## Problem

An oxygen line in silicon at low temperature is centred at 1136 cm⁻¹. It is recorded at a resolution of 0.5 cm⁻¹ through a wafer of thickness $d=$ 2 mm. The model line is Lorentzian, with an assumed full width $G=$ 0.6 cm⁻¹ and an assumed peak absorption coefficient $\alpha_p=$ 0.5 cm⁻¹.

Conventions: widths are full widths at half maximum. Resolution means the full width $G_i$ of a Lorentzian instrument response of unit area. Absorbance is Napierian, $A=-\ln T$. The reference intensity is constant in wavenumber, and $T$ contains the absorption of this line in a single pass.

Find, to first order in absorbance,

- (a) the apparent width and peak absorbance;
- (b) the apparent integrated absorbance.

Then find

- (c) the second-order correction to both the peak and the area;
- (d) the first-order change in area if the integration stops at $\pm W$ from the centre, with $W=$ 5 cm⁻¹.

## Solution, comment by comment

**On "the instrument broadens the band".** The instrument averages intensity, so the response acts on $T$ and not on $A$. Let $x$ be the wavenumber measured from the line centre, $g=G/2$ and $g_i=G_i/2$. Then

$$A(x)=\frac{A_0g^2}{x^2+g^2},\qquad R(x)=\frac{g_i/\pi}{x^2+g_i^2},\qquad A_0=\alpha_p d .$$

Here $A_0=$ (0.5 cm⁻¹)(0.200 cm) = 0.100. Write $\langle f\rangle(x)=\int R(x-x')f(x')\,dx'$, with all integrals over the whole axis unless limits are shown. The recorded absorbance is

$$A_{\rm app}=-\ln\langle e^{-A}\rangle=\langle A\rangle-\tfrac12\left(\langle A^2\rangle-\langle A\rangle^2\right)+O(A_0^3).$$

To first order, therefore, absorbance itself is convolved with $R$.

**On "the widths add".** A Lorentzian of peak $P$ and half-width $w$ has the Fourier transform

$$\int \frac{Pw^2}{x^2+w^2}\,e^{-2\pi i x s}\,dx=\pi wP\,e^{-2\pi w|s|},$$

where $s$ is a length. Convolution multiplies transforms. That of $R$ is $e^{-2\pi g_i|s|}$, so the product is $\pi gA_0\,e^{-2\pi(g+g_i)|s|}$. This is again the transform of a Lorentzian, with half-width $g+g_i$ and a peak $P$ fixed by $P(g+g_i)=A_0g$:

$$G_{\rm app}=G+G_i,\qquad A_{\rm app}(0)=A_0\,\frac{G}{G+G_i}.$$

(a) The apparent width is 0.6 cm⁻¹ + 0.5 cm⁻¹ = 1.10 cm⁻¹. The peak falls by the factor 0.545, from 0.100 to 0.0545.

**On "the area is unchanged".** The area is the transform at $s=0$, where the transform of $R$ equals 1. Hence

$$S=\int\langle A\rangle\,dx=\int A\,dx=\frac{\pi}{2}A_0G .$$

(b) $S=$ 0.0942 cm⁻¹. Dividing by $d$ gives an integrated absorption coefficient of 0.471 cm⁻².

Where does the absorbance lost at the peak go? The plot shows the true line $A(x)$ and the first-order apparent line $\langle A\rangle(x)$ for $A_0=$ 0.100, $G=$ 0.6 cm⁻¹ and $G_i=$ 0.5 cm⁻¹. The apparent line is lower at the centre but higher beyond $|x|=$ 0.406 cm⁻¹, so the area lost near the centre reappears in the wings.

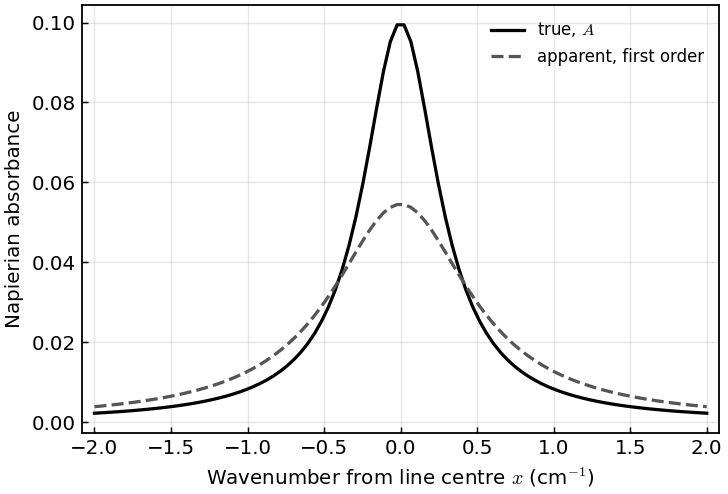

**On "to first order".** The second-order term needs $\langle A^2\rangle$. At the centre, the convolution result reads

$$\int\frac{R(x)}{x^2+g^2}\,dx=\frac{1}{g(g+g_i)} .$$

Differentiating with respect to $g$ and dividing by $-2g$ gives the integral with $(x^2+g^2)^2$ in the denominator, and so

$$\langle A^2\rangle(0)=A_0^2\,\frac{g(2g+g_i)}{2(g+g_i)^2},\qquad \langle A^2\rangle(0)-\langle A\rangle^2(0)=\frac{A_0^2\,g\,g_i}{2(g+g_i)^2}.$$

For the area, a squared Lorentzian integrates to $\pi wP^2/2$, and convolution with $R$ preserves the area of $A^2$. Therefore

$$\int\left(\langle A^2\rangle-\langle A\rangle^2\right)dx=\frac{\pi A_0^2}{2}\left(g-\frac{g^2}{g+g_i}\right)=\frac{\pi A_0^2\,g\,g_i}{2(g+g_i)}.$$

Half of each expression, divided by the first-order peak or area respectively, gives the same fractional loss:

$$\varepsilon=\frac{A_0}{4}\,\frac{G_i}{G+G_i}.$$

(c) $\varepsilon=$ 1.14 %. The peak becomes 0.0539 and the area 0.0932 cm⁻¹. Numerical integration of $-\ln\langle e^{-A}\rangle$ at the centre gives 0.0539.

**On "integrated absorbance".** The equality in (b) holds for integration over the whole axis. Between $-W$ and $W$, a Lorentzian of full width $\Gamma$ contributes the fraction

$$f(\Gamma)=\frac{2}{\pi}\arctan\frac{2W}{\Gamma}$$

of its area. Broadening moves area out of the window.

(d) The fractions are $f(G)=$ 0.962 and $f(G+G_i)=$ 0.930. The windowed area falls by $1-f(G+G_i)/f(G)=$ 3.28 %, which exceeds the second-order loss in (c).

**On decadic absorbance.** Dividing $A$ by $\ln 10$ leaves the ratios in (a), (b) and (d) unchanged. The $A_0$ in $\varepsilon$ must remain Napierian, because it comes from expanding $e^{-A}$.